## Thermal runaway of an ashing wafer, read backwards

**Lecturer:** A thick novolak film is ashed on a chuck at 250 °C, that is $T_c=$ 523.15 K. The readings below are made for the exercise and rounded as data are. Errors marked ± are independent standard uncertainties.

- At a cooling coefficient $h_1=$ 200 W m⁻² K⁻¹ the wafer settles at $\Delta_1=$ 9.1 ± 0.2 K above the chuck.
- In that state the film is removed at $R_1=$ 60 ± 1 nm/s.
- The coefficient is then lowered in steps, each held until the temperature settles or runs away. The cool state survives at 80 W m⁻² K⁻¹ and is lost at 76 W m⁻² K⁻¹.
- All values of $h$ share one calibration factor, with a standard uncertainty of 5 %.

Find the activation energy $E$, the heat $q$ released per volume of film removed, and the removal rate $R_c=R(T_c)$ at chuck temperature.

**Student:** Three parameters from so little? What model allows that?

**Lecturer:** These are its premises. The wafer and film share one temperature $T$, and the film outlasts the run. Reaction heat is the sole heat source, $q$ is constant, and cooling is linear. The removal rate is
$$R(T)=R_c\exp\!\left[\frac{E}{k_B}\left(\frac1{T_c}-\frac1T\right)\right].$$
With heat capacity $C$ per area,
$$C\,\frac{dT}{dt}=qR(T)-h(T-T_c).$$
I treat $T_c$ as exactly known.

**Student:** A steady state needs heating equal to cooling. Why should it vanish when I change $h$ a little?

**Lecturer:** Solve the balance for $h$ instead of $T$. A steady state at temperature $T$ requires
$$h(T)=\frac{qR(T)}{T-T_c},\qquad \frac{d\ln h}{dT}=\frac{E}{k_BT^2}-\frac1{T-T_c}.$$
Just above $T_c$ the slope is negative: less cooling means a warmer wafer. This cool branch is stable, because there $qR'(T)=h(T-T_c)E/(k_BT^2)<h$, so a small excess of temperature raises the cooling more than the heating. The branch ends where the slope vanishes:
$$T_*-T_c=\frac{k_BT_*^2}{E}.$$

**Student:** That is a quadratic. Which root?

**Lecturer:** The smaller one, since we arrive from $T_c$. Two distinct real roots require $E>4k_BT_c$. With $u=T_*/T_c$,
$$u=\frac{2}{1+\sqrt{1-4k_BT_c/E}},\qquad 1<u<2,\qquad E=k_BT_c\,\frac{u^2}{u-1}.$$
At $T_*$ the curve $h(T)$ has a local minimum $h_c$. For $h<h_c$, heating exceeds cooling at every temperature from $T_c$ through $T_*$, so no cool steady state remains.

**Student:** Then I have a quick answer. I read the temperature at the last surviving step and insert it in $E=k_BT^2/(T-T_c)$. Why do I need anything else?

**Lecturer:** Because that step is not at the minimum, and near a minimum temperature is a poor guide. Write $D=T_*-T_c$. The second derivative of $\ln h$ at $T_*$ is
$$-\frac{2E}{k_BT_*^3}+\frac1{D^2}=\frac{1}{D^2}\,\frac{2-u}{u}.$$
The expansion to second order therefore gives, on the cool side,
$$\frac{T_*-T}{D}\simeq\sqrt{\frac{2u}{2-u}\,\ln\frac{h}{h_c}}.$$
The temperature deficit goes as the square root of the distance in $h$. A small step in $h$ becomes a much larger fraction of the temperature rise as the distance tends to zero.

**Student:** You have shown a trend. I would like to see its size for these data.

**Lecturer:** We shall have it once the parameters are known. The jump locates $h_c$ directly, so use that. I take $h_c$ as uniformly distributed between the two steps. Its mean is 78 W m⁻² K⁻¹, and its standard uncertainty is half the step divided by $\sqrt3$, or 1.15 W m⁻² K⁻¹.

### Solving for the parameters

**Student:** The jump gives one equation, but it contains $q$, $R_c$ and $E$.

**Lecturer:** At the turning point the Arrhenius exponent simplifies:
$$\frac{E}{k_B}\left(\frac1{T_c}-\frac1{T_*}\right)=\frac{E(T_*-T_c)}{k_BT_cT_*}=\frac{T_*}{T_c}=u.$$
The heat balance there is
$$h_cT_c(u-1)=qR_c\,e^{u}.$$
The settled state at $h_1$, with $T_1=T_c+\Delta_1$, gives
$$h_1\Delta_1=qR_c\,e^{a},\qquad a=\frac{E\Delta_1}{k_BT_cT_1}=\frac{u^2}{u-1}\,\frac{\Delta_1}{T_1}.$$
Eliminate $qR_c$:
$$h_cT_c(u-1)e^{-u}=h_1\Delta_1\exp\!\left[-\frac{u^2}{u-1}\frac{\Delta_1}{T_1}\right].$$
This is one equation for $u$. It is solved between $T_1/T_c$ and 2, because the settled state lies on the cool branch.

**Student:** Could a second value of $u$ fit as well?

**Lecturer:** Not on that interval. Keep the settled reading fixed and vary $E$. I shall show in a moment that the predicted $\ln h_c$ then changes with $\ln E$ at the rate $u-a$. The Arrhenius exponent grows with temperature. It equals $a$ at $T_1$ and $u$ at $T_*$, so $u-a>0$ when $T_1<T_*$. The prediction is monotonic, and at most one $E$ matches the jump.

The root is $u=$ 1.112, hence
$$E=k_BT_c\frac{u^2}{u-1},\qquad q=\frac{h_1\Delta_1}{R_1},\qquad R_c=R_1e^{-a}.$$
The values are $E=$ 0.496 eV, $q=$ 3.03 × 10¹⁰ J/m³ and $R_c=$ 49.7 nm/s.

**Student:** Now the size of my mistake, please.

**Lecturer:** With these parameters the turning point lies 58.8 K above the chuck. The full heat balance at the last surviving step gives a rise of 45.4 K. Your formula would turn this second rise into $E=$ 0.613 eV, even with a perfect thermometer. The result is too high because $T^2/(T-T_c)$ decreases with $T$ below $2T_c$.

The curve of steady states is so flat around its minimum that the last surviving step, only 2.6 % above $h_c$, lies 13.4 K short of the turning point. The curve is $h(T)$ from the heat balance, drawn against the rise above the chuck, with $T_c=$ 523.15 K, $E=$ 0.496 eV, $q=$ 3.03 × 10¹⁰ J/m³ and $R_c=$ 49.7 nm/s held fixed.

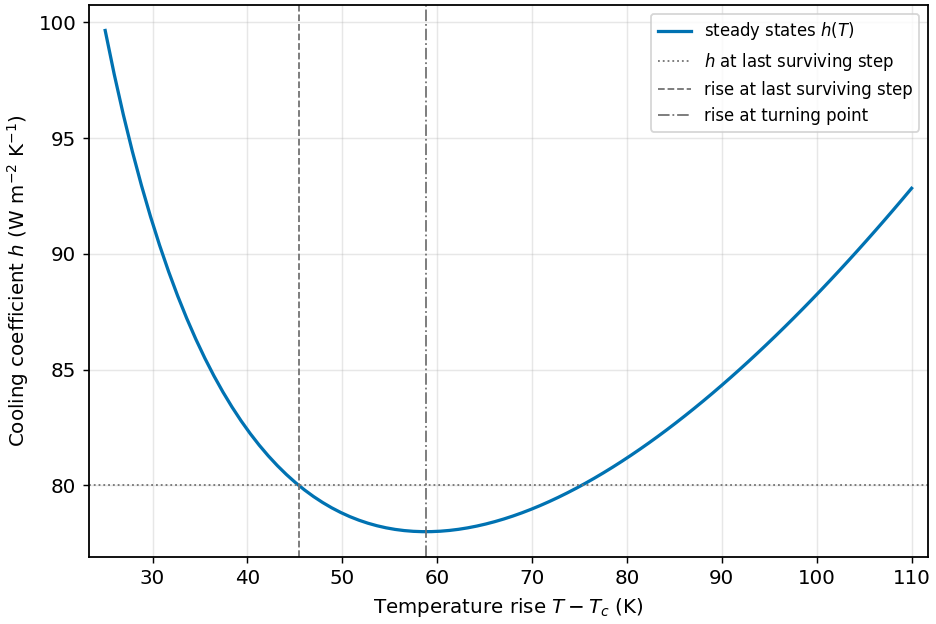

### The short criterion

**Student:** I know a shorter criterion. For $k_BT_c\ll E$ the turning point is at $qR_cE/(hk_BT_c^2)=1/e$.

**Lecturer:** Derive it from what we have. Insert $qR_c=h_cT_c(u-1)e^{-u}$ and $E=k_BT_cu^2/(u-1)$:
$$\frac{qR_cE}{h_ck_BT_c^2}=u^2e^{-u}.$$
As $k_BT_c/E\to0$, $u\to1$ and the right side tends to $1/e$. So your criterion is the correct limit. For our parameters, however, $k_BT_c/E=$ 0.0908, and the right side is 0.407 instead of 0.368.

**Student:** Does that matter against the scatter of the data?

**Lecturer:** Put $1/e$ in place of $u^2e^{-u}$, keep the same settled reading, and solve again. The activation energy becomes 0.439 eV. The shift is downward: $u^2e^{-u}$ increases for $1<u<2$, so the short criterion predicts too large an $h_c$ for given $E$, and the fit compensates with a smaller $E$. We can judge the shift after finding the error of $E$.

### How the errors carry through

**Student:** The equation for $u$ is implicit. Must I solve it again for every possible error?

**Lecturer:** To first order, differentiation suffices. Start at the turning point, with
$$\ln h_c=\ln(qR_c)+\frac{E}{k_B}\left(\frac1{T_c}-\frac1{T_*}\right)-\ln(T_*-T_c).$$

**Student:** But $T_*$ moves when $E$ changes. You have to differentiate that too.

**Lecturer:** Its contribution is zero, since the derivative with respect to $T$ vanishes at the minimum. What remains is
$$d\ln h_c=d\ln(qR_c)+u\,d\ln E.$$
For the settled state define $b=E\Delta_1/(k_BT_1^2)$. Then
$$d\ln h_1+(1-b)\,d\ln\Delta_1=d\ln(qR_c)+a\,d\ln E.$$
With the settled reading fixed, subtraction gives the rate $u-a$ that I promised. With all readings free,
$$d\ln E=\frac{d\ln h_c-d\ln h_1-(1-b)\,d\ln\Delta_1}{u-a}.$$

**Student:** The calibration of $h$ is uncertain by 5 %. Surely that spoils $E$.

**Lecturer:** A common factor changes $\ln h_c$ and $\ln h_1$ equally, so it cancels. Two contributions are left. The jump interval gives 1.6 % of $E$, and the temperature reading gives 1.9 %. Added in quadrature they make 2.5 %, or 0.012 eV. The shift caused by the short criterion is therefore more than three standard uncertainties.

**Student:** Then let me improve the temperature reading. Closer to the turning point the rise is larger, so the same thermometer has a smaller relative error.

**Lecturer:** Look at the denominator. As $T_1\to T_*$, $a\to u$, and the factor $1/(u-a)$ multiplying the error of $h_c$ diverges. It is 1.08 for our settled state and would be 4.29 for a reading at the last surviving step. Two readings near the same turning point repeat nearly the same information.

**Student:** And where does the calibration error go?

**Lecturer:** Into $q$, in full:
$$d\ln q=d\ln h_1+d\ln\Delta_1-d\ln R_1.$$
For $R_c=R_1e^{-a}$, a change of $\Delta_1$ acts both directly and through $E$:
$$d\ln R_c=d\ln R_1-b\,d\ln\Delta_1-a\,d\ln E.$$
Insert $d\ln E$, let the common factor cancel, and use $b=aT_c/T_1$:
$$d\ln R_c=d\ln R_1-\frac{a}{u-a}\,\delta_c-\frac{a}{u-a}\,\frac{T_*-T_1}{T_1}\,d\ln\Delta_1,$$
where $\delta_c$ is the relative error of $h_c$ from the jump interval alone.

**Student:** So I may not add the errors of $E$ and $\Delta_1$ as if they were independent.

**Lecturer:** Correct: $E$ was computed from $\Delta_1$. Expressing each result through the original readings keeps that correlation. Quadrature over the independent readings then gives, within the stated premises:

- $E=$ 0.496 ± 0.012 eV
- $q=$ (3.03 × 10¹⁰) ± (1.7 × 10⁹) J/m³
- $R_c=$ 49.7 ± 0.84 nm/s